\section*{Nuclear symmetry oscillations in ion--atom charge exchange}

\subsection*{The question}

A metal ion in a sputter-deposition plasma meets a neutral atom of the same metal at thermal energy. The valence electron can stay on the atom or pass to the ion, and the transfer costs no energy. If the two nuclei are identical, a detector that counts ions at a given angle cannot tell which event took place. The two amplitudes interfere, and the ion signal oscillates with angle. These are the nuclear symmetry oscillations.

How do the contrast of the oscillations, their angular period and the charge-exchange cross section respond when one condition is changed? We change in turn the nuclear spin, the collision energy, the atomic mass and the range of each of the two interaction potentials. Each time we predict the sign and size of the response from short formulas, and then calculate it from partial-wave sums.

\subsection*{Premises and conventions}

The ion is a closed-shell core, and the atom is the same core with one $s$ electron. At large separation $R$ this electron occupies an orbital $\phi_1$ on nucleus 1 or the same orbital $\phi_2$ on nucleus 2. We keep two electronic states of the pair, the even state $^2\Sigma_g^+$ and the odd state $^2\Sigma_u^+$, which at large $R$ become
\begin{equation}
\chi_g=\frac{\phi_2+\phi_1}{\sqrt2},\qquad \chi_u=\frac{\phi_2-\phi_1}{\sqrt2}.
\end{equation}
The nuclei move on the potentials $V_g(R)$ and $V_u(R)$ of these states without transitions between them. Both potentials have finite range, no force acts on any spin, and the nuclear spins are unpolarised.

We work in the centre-of-mass frame. Ion and atom have the same mass $M$, so the reduced mass is $M/2$ and the wave number at collision energy $E$ is $k=\sqrt{ME}/\hbar$. Angles are measured from the direction of the incoming ion. With the scattered wave written as $f\,e^{ikR}/R$, each potential has the amplitude
\begin{equation}\label{pw}
f_c(\theta)=\frac1k\sum_{l=0}^\infty(2l+1)\,e^{i\eta_l^c}\sin\eta_l^c\,P_l(\cos\theta),\qquad c=g,u,
\end{equation}
where $\eta_l^c$ is the phase shift for angular momentum $l$ and $P_l$ is a Legendre polynomial.

\subsection*{Two routes to the same detector}

Let nucleus 1 arrive as the ion. The electron is then in $\phi_2=(\chi_g+\chi_u)/\sqrt2$. The two components scatter independently, so the scattered wave carries the factor $(f_g\chi_g+f_u\chi_u)/\sqrt2=f_d\phi_2+f_{ex}\phi_1$, with
\begin{equation}
f_d=\frac{f_g+f_u}{2},\qquad f_{ex}=\frac{f_g-f_u}{2}.
\end{equation}
An ion reaches a detector at angle $\theta$ by two routes. In the direct route, nucleus 1 is deflected by $\theta$ and stays an ion; the amplitude is $f_d(\theta)$. In the exchange route, nucleus 1 is deflected by $\pi-\theta$ and takes the electron, while nucleus 2 recoils into the detector as the ion; the amplitude is $f_{ex}(\pi-\theta)$.

Interchanging identical nuclei reverses the internuclear vector and swaps $\phi_1$ with $\phi_2$. The closed cores, each with an even number of electrons, add no sign. A spatial wave function that is symmetric or antisymmetric under the interchange therefore has the ion amplitude
\begin{equation}
F_\pm(\theta)=f_d(\theta)\pm f_{ex}(\pi-\theta).
\end{equation}

Two nuclei of spin $I$ have $(2I+1)^2$ spin states. A fraction $(I+1)/(2I+1)$ of them is symmetric and a fraction $I/(2I+1)$ is antisymmetric. For integer $I$ the complete wave function is symmetric, so the larger weight goes with $F_+$. For half-integer $I$ it is antisymmetric, so the larger weight goes with $F_-$. In both cases the weight of $F_\pm$ is
\begin{equation}
w_\pm=\frac{1\pm s}{2},\qquad s=\frac{(-1)^{2I}}{2I+1}.
\end{equation}
The differential cross section for ions is the weighted average
\begin{equation}\label{main}
\frac{d\sigma}{d\Omega}=w_+|F_+|^2+w_-|F_-|^2=B(\theta)+s\,X(\theta),
\end{equation}
with the background and the interference term
\begin{equation}
B=|f_d(\theta)|^2+|f_{ex}(\pi-\theta)|^2,\qquad X=2\,\mathrm{Re}\,[f_d(\theta)f_{ex}^*(\pi-\theta)].
\end{equation}
The spin enters through the single factor $s$. Since $|F_\pm|^2=B\pm X$ cannot be negative, $|X|\le B$, and the interference changes the signal by at most the fraction $1/(2I+1)$.

For unlike nuclei, such as two isotopes, the routes end in distinguishable states and their probabilities add. If we keep the mass and the electron binding energy the same for both, this case is Eq.~\eqref{main} with $s=0$.

\subsection*{The quantities to be followed}

\paragraph{Contrast.} At a right angle $\theta=\pi-\theta$, so $F_+=f_g$ and $F_-=f_u$. The signal there is $w_+|f_g|^2+w_-|f_u|^2$. We define the contrast $K$ as its fractional excess over the signal for unlike nuclei:
\begin{equation}\label{K}
K=\frac{sX}{B}=s\,\frac{|f_g|^2-|f_u|^2}{|f_g|^2+|f_u|^2}\qquad\text{at }\theta=\frac\pi2.
\end{equation}

\paragraph{Period.} Let a bar denote the average of the values at $\theta$ and $\pi-\theta$, which we call the folded signal. Products of a $g$ amplitude with a $u$ amplitude cancel in this average, leaving
\begin{equation}
\bar B=\frac14\sum_{c=g,u}\left(|f_c(\theta)|^2+|f_c(\pi-\theta)|^2\right),
\end{equation}
\begin{equation}\label{fold}
\bar X=\frac12\,\mathrm{Re}\,[f_g(\theta)f_g^*(\pi-\theta)-f_u(\theta)f_u^*(\pi-\theta)].
\end{equation}
Each potential thus contributes one oscillating term. At a right angle the phase of the $u$ term changes with $\theta$ at the rate $2\,\mathrm{Im}(f_u'/f_u)$, where the prime means $d/d\theta$. We follow the local period of this term,
\begin{equation}\label{per}
\Delta=\frac{\pi}{|\mathrm{Im}(f_u'/f_u)|}\qquad\text{at }\theta=\frac\pi2.
\end{equation}

\paragraph{Cross sections.} We define $\sigma_{ex}$ as the integral of $|f_{ex}|^2$ over all directions; for unlike nuclei it counts the electron transfers. Because $e^{i\eta}\sin\eta=(e^{2i\eta}-1)/2i$, the difference of the $g$ and $u$ coefficients in Eq.~\eqref{pw} has modulus $|\sin(\eta_l^g-\eta_l^u)|$. The Legendre polynomials are orthogonal, with $\int P_l^2\,d\Omega=4\pi/(2l+1)$, so
\begin{equation}\label{ex}
\sigma_{ex}=\frac{\pi}{k^2}\sum_l(2l+1)\sin^2(\eta_l^g-\eta_l^u).
\end{equation}
The same steps, with $P_l(-x)=(-1)^lP_l(x)$, give the integral of Eq.~\eqref{main} as $\sigma_{tot}=\sigma_B+s\,\sigma_X$, where
\begin{equation}
\sigma_B=\frac{2\pi}{k^2}\sum_l(2l+1)(\sin^2\eta_l^g+\sin^2\eta_l^u),
\end{equation}
\begin{equation}\label{sX}
\sigma_X=\frac{2\pi}{k^2}\sum_l(-1)^l(2l+1)(\sin^2\eta_l^g-\sin^2\eta_l^u)=\frac{2\pi}{k}\,\mathrm{Im}\,[f_g(\pi)-f_u(\pi)].
\end{equation}

\subsection*{A model metal vapour}

We take each potential to be an impenetrable wall: $V_c$ is infinite for $R<a_c$ and zero outside. The base case has $M=63$~amu and $E=25$~meV, an assumed nuclear spin $I=1.5$, and assumed radii $a_g=2$~\AA{} and $a_u=4$~\AA. All numbers below belong to this model. The wave number is $k=19.4$~\AA$^{-1}$, so $ka_g=38.8$ and $ka_u=77.6$.

The radial wave function vanishes at the wall, which fixes the phase shifts through the spherical Bessel functions $j_l$ and $y_l$:
\begin{equation}\label{eta}
\tan\eta_l^c=\frac{j_l(ka_c)}{y_l(ka_c)}.
\end{equation}
The calculations insert these phase shifts in Eqs.~\eqref{pw} and \eqref{K}--\eqref{sX}. Each sum runs at least to $l=ka+20$, with $a$ the largest radius that enters it.

For the predictions we use rays, with the premises that $ka\gg1$ and that $\theta$ and $\pi-\theta$ lie outside the forward diffraction peak wherever both are needed. A ray with impact parameter $b=a\cos(\theta/2)$ is reflected through the angle $\theta$, so the classical cross section $(b/\sin\theta)|db/d\theta|$ equals $a^2/4$. Its path is shorter by $2a\sin(\theta/2)$ than a path bent at the centre, and the reflection reverses the sign of the wave. Hence
\begin{equation}\label{ray}
f_c(\theta)\approx-\frac{a_c}{2}\,e^{-2ika_c\sin(\theta/2)}.
\end{equation}
Put $\theta=\pi/2+\delta$ and use $\sin(\theta/2)-\cos(\theta/2)=\sqrt2\sin(\delta/2)$. With $Q=2\sqrt2\,k\sin(\delta/2)$, the folded signal becomes
\begin{equation}\label{pattern}
\bar B+s\bar X\approx\frac18\left[a_g^2+a_u^2+s\left(a_g^2\cos a_gQ-a_u^2\cos a_uQ\right)\right].
\end{equation}
The folded background is flat, so all the oscillation in this expression comes from nuclear symmetry. Near $\delta=0$ we have $Q\approx\sqrt2\,k\delta$, and therefore
\begin{equation}\label{rules}
K\approx s\,\frac{a_g^2-a_u^2}{a_g^2+a_u^2},\qquad \Delta\approx\frac{\sqrt2\,\pi}{ka_u}.
\end{equation}

To estimate $\sigma_{ex}$, we drop the waves with $l>ka_u$, which pass outside both walls. For the others, the phase difference runs from $k(a_u-a_g)$ at $l=0$ down to about zero. With the further premise $k(a_u-a_g)\gg1$, we replace its squared sine by the mean value $1/2$. The factors $2l+1$ add up to about $(ka_u)^2$, so
\begin{equation}\label{geo}
\sigma_{ex}\approx\frac{\pi a_u^2}{2}.
\end{equation}

In the base case $s=-1/4$ and $a_u=2a_g$. Equation~\eqref{pattern} then departs from its background by the fractions $+3/20$, $-1/5$ and $+1/4$ at $a_uQ=0$, $\pi$ and $2\pi$, that is, at $\delta\approx0$, $\Delta/2$ and $\Delta$. The predictions are $K=15.0$\%, $\Delta=3.28^\circ$ and $\sigma_{ex}=25.1$~\AA$^2$. The sums give $14.9$\%, $3.28^\circ$ and $26.2$~\AA$^2$.

\subsection*{Change 1: the nuclear spin}

\paragraph{Reasoning.} We hold the mass and the potentials fixed and give the nuclei other assumed spins. The phase shifts do not move, so neither do $\Delta$ and $\sigma_{ex}$, and the interference scales with $s$. Going from $I=3/2$ to $I=1/2$ doubles it, and going to $I=5/2$ reduces it to two thirds. An integer spin turns the maxima of the folded signal into minima: the factor is $-4/3$ for $I=1$ and $-4$ for $I=0$. Unlike nuclei remove the interference.

The scaling with $s$ holds across the whole pattern, as the figure shows for the folded ray signal of Eq.~\eqref{pattern}, plotted against $\delta=\theta-\pi/2$ for three spins at the base values $k=19.4$~\AA$^{-1}$, $a_g=2$~\AA{} and $a_u=4$~\AA. The fringes keep their spacing of about $3.28^\circ$, but their departure from the flat signal of unlike nuclei is twice as large for $I=1/2$ as for $I=3/2$, and four times as large and inverted for $I=0$. Successive fringes alternate in height because the $g$ term has twice the period of the $u$ term.

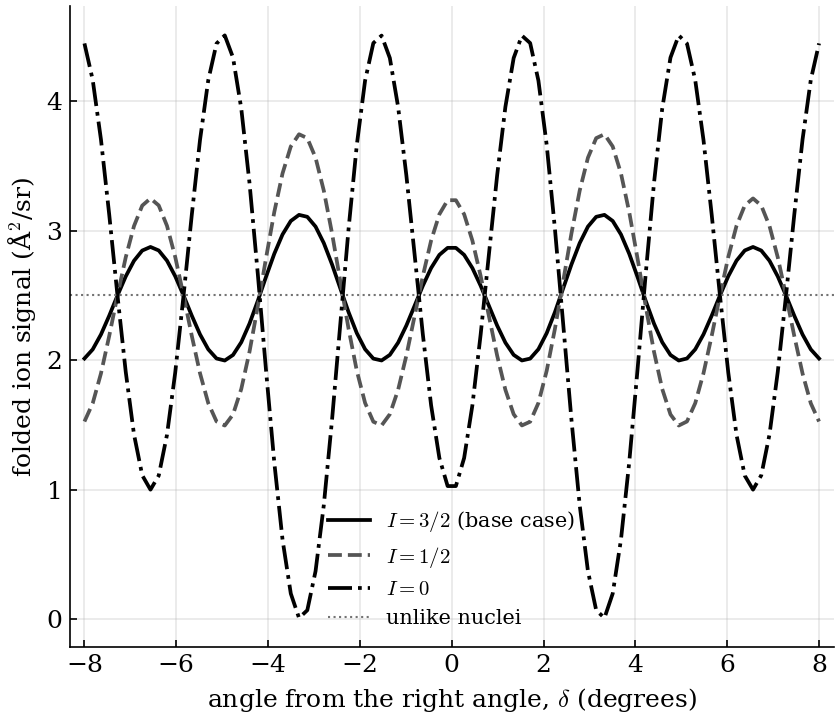

The sign can be read from the weights. At a right angle, a pair with half-integer spin gives more weight to the $u$ wall, which is the larger reflector, so the signal exceeds the background. A pair with $I=0$ has $w_-=0$ and reflects into this direction from the smaller $g$ wall alone. Its signal should fall to $0.348$ of the base value.

For the total cross section, Eqs.~\eqref{sX} and \eqref{ray} give
\begin{equation}
\sigma_X\approx\frac{\pi}{k}\left(a_g\sin2ka_g-a_u\sin2ka_u\right),
\end{equation}
which is $0.884$~\AA$^2$. The step to $I=0$ raises $s$ by $5/4$, so $\sigma_{tot}$ should rise by $1.11$~\AA$^2$.

\paragraph{Calculation.} The results at a right angle are as follows.

\begin{center}
\begin{tabular}{ccccc}
$I$ & $s$ & $K$, rays (\%) & $K$, sums (\%) & $d\sigma/d\Omega$ (\AA$^2$/sr)\\ \hline
$0$ & $1$ & $-60.0$ & $-59.8$ & $1.01$\\
$1/2$ & $-1/2$ & $30.0$ & $29.9$ & $3.26$\\
$1$ & $1/3$ & $-20.0$ & $-19.9$ & $2.01$\\
$3/2$ & $-1/4$ & $15.0$ & $14.9$ & $2.88$\\
$5/2$ & $-1/6$ & $10.0$ & $10.0$ & $2.76$\\
unlike & $0$ & $0$ & $0$ & $2.51$
\end{tabular}
\end{center}

For $I=0$ the signal falls to $0.350$ of the base value. The sums also give $\sigma_B=66.6$~\AA$^2$ and $\sigma_X=0.886$~\AA$^2$, so $\sigma_{tot}$ rises by $1.11$~\AA$^2$, or $1.7$\%. The same change that removes more than half of the right-angle signal moves the total by less than 2\%.

\subsection*{Change 2: the collision energy}

\paragraph{Reasoning.} We return to $I=3/2$ and double the energy to $50$~meV. The wavelength shortens, so a smaller change of angle shifts the relative phase of the two routes by a full cycle. Equation~\eqref{rules} gives $\Delta\propto E^{-1/2}$, a change of $-29.3$\%. The contrast should stay put, because at a right angle it depends on the two reflected intensities, and these contain no $k$. The estimate \eqref{geo} should also stay put: twice as large a sum over partial waves is divided by twice as large a $k^2$.

\paragraph{Calculation.} The period falls to $2.32^\circ$, a change of $-29.3$\%. The contrast is $15.0$\%, and $\sigma_{ex}$ changes by $-0.2$\%. The fringes contract towards the right angle while the central one keeps its height.

\subsection*{Change 3: the atomic mass}

\paragraph{Reasoning.} We replace the metal by a lighter one with $M=27$~amu, at the base energy, spin and radii. Lighter partners carry less momentum at the same energy, so the fringes widen. Since $\Delta\propto M^{-1/2}$, the period should grow by the factor $1.53$. The predicted contrast and cross section are unchanged, for the reasons given under Change 2.

\paragraph{Calculation.} The period grows to $5.00^\circ$, a factor of $1.53$. The contrast is $14.9$\%, and $\sigma_{ex}$ changes by $1.5$\%. Mass and energy enter Eqs.~\eqref{pw} and \eqref{eta} through the product $ME$, so in this model raising the energy to $58.3$~meV restores the whole base pattern.

\subsection*{Change 4: the range of the $u$ potential}

\paragraph{Reasoning.} Starting from the base case, we move the outer wall to an assumed $a_u=5$~\AA. All three quantities should respond. The two reflected intensities become more unequal, so the contrast should rise to $18.1$\%; by Eq.~\eqref{K} it cannot pass $1/4$ at this spin. The path difference between the routes grows faster with angle, so the period should shrink by the factor $0.800$. More partial waves distinguish $V_u$ from $V_g$, so $\sigma_{ex}$ should grow as $a_u^2$, by the factor $1.56$.

\paragraph{Calculation.} The contrast rises to $18.1$\%. The period shrinks by the factor $0.800$, and the cross section grows by the factor $1.57$.

\subsection*{Change 5: the range of the $g$ potential}

\paragraph{Reasoning.} With the outer wall back at its base position, we move the inner wall to an assumed $a_g=3$~\AA. The two reflected intensities become more alike, so the contrast should fall to $7.0$\%. The period $\Delta$ is built from $f_u$ and does not change. The phase difference at $l=0$ is still $19.4$ radians, so we keep the mean value $1/2$ for the squared sine and predict no change in $\sigma_{ex}$.

\paragraph{Calculation.} The contrast falls to $7.0$\%, less than half its base value, while $\sigma_{ex}$ changes by $-2.4$\%.

Two further cases follow without a sum. If the walls coincide, $f_g=f_u$ and $f_{ex}=0$, so both $K$ and $\sigma_{ex}$ vanish. If the two radii are interchanged, $f_{ex}$ changes sign while $f_d$ stays the same. The interference then reverses, and $B$ and $\sigma_{ex}$ keep their values.

\subsection*{The responses side by side}

In the table, all rows have $I=3/2$, and each pair of entries gives the prediction followed by the partial-wave result.

\begin{center}
\begin{tabular}{lccc}
Case & $K$ (\%) & $\Delta$ (degrees) & $\sigma_{ex}$ (\AA$^2$)\\ \hline
Base & 15.0, 14.9 & 3.28, 3.28 & 25.1, 26.2\\
Higher $E$ & 15.0, 15.0 & 2.32, 2.32 & 25.1, 26.2\\
Lower $M$ & 15.0, 14.9 & 5.01, 5.00 & 25.1, 26.6\\
Larger $a_u$ & 18.1, 18.1 & 2.62, 2.62 & 39.3, 41.2\\
Larger $a_g$ & 7.0, 7.0 & 3.28, 3.28 & 25.1, 25.6
\end{tabular}
\end{center}

In these five cases prediction and calculation agree to within a relative difference of 3\% for the contrast, 1\% for the period and 10\% for the cross section. In the model, for $ka\gg1$ and $k(a_u-a_g)\gg1$, Eqs.~\eqref{rules} and \eqref{geo} show that the spin and the ratio of the radii set the contrast, the product $ka_u$ sets the period, and the outer radius sets the charge-exchange cross section.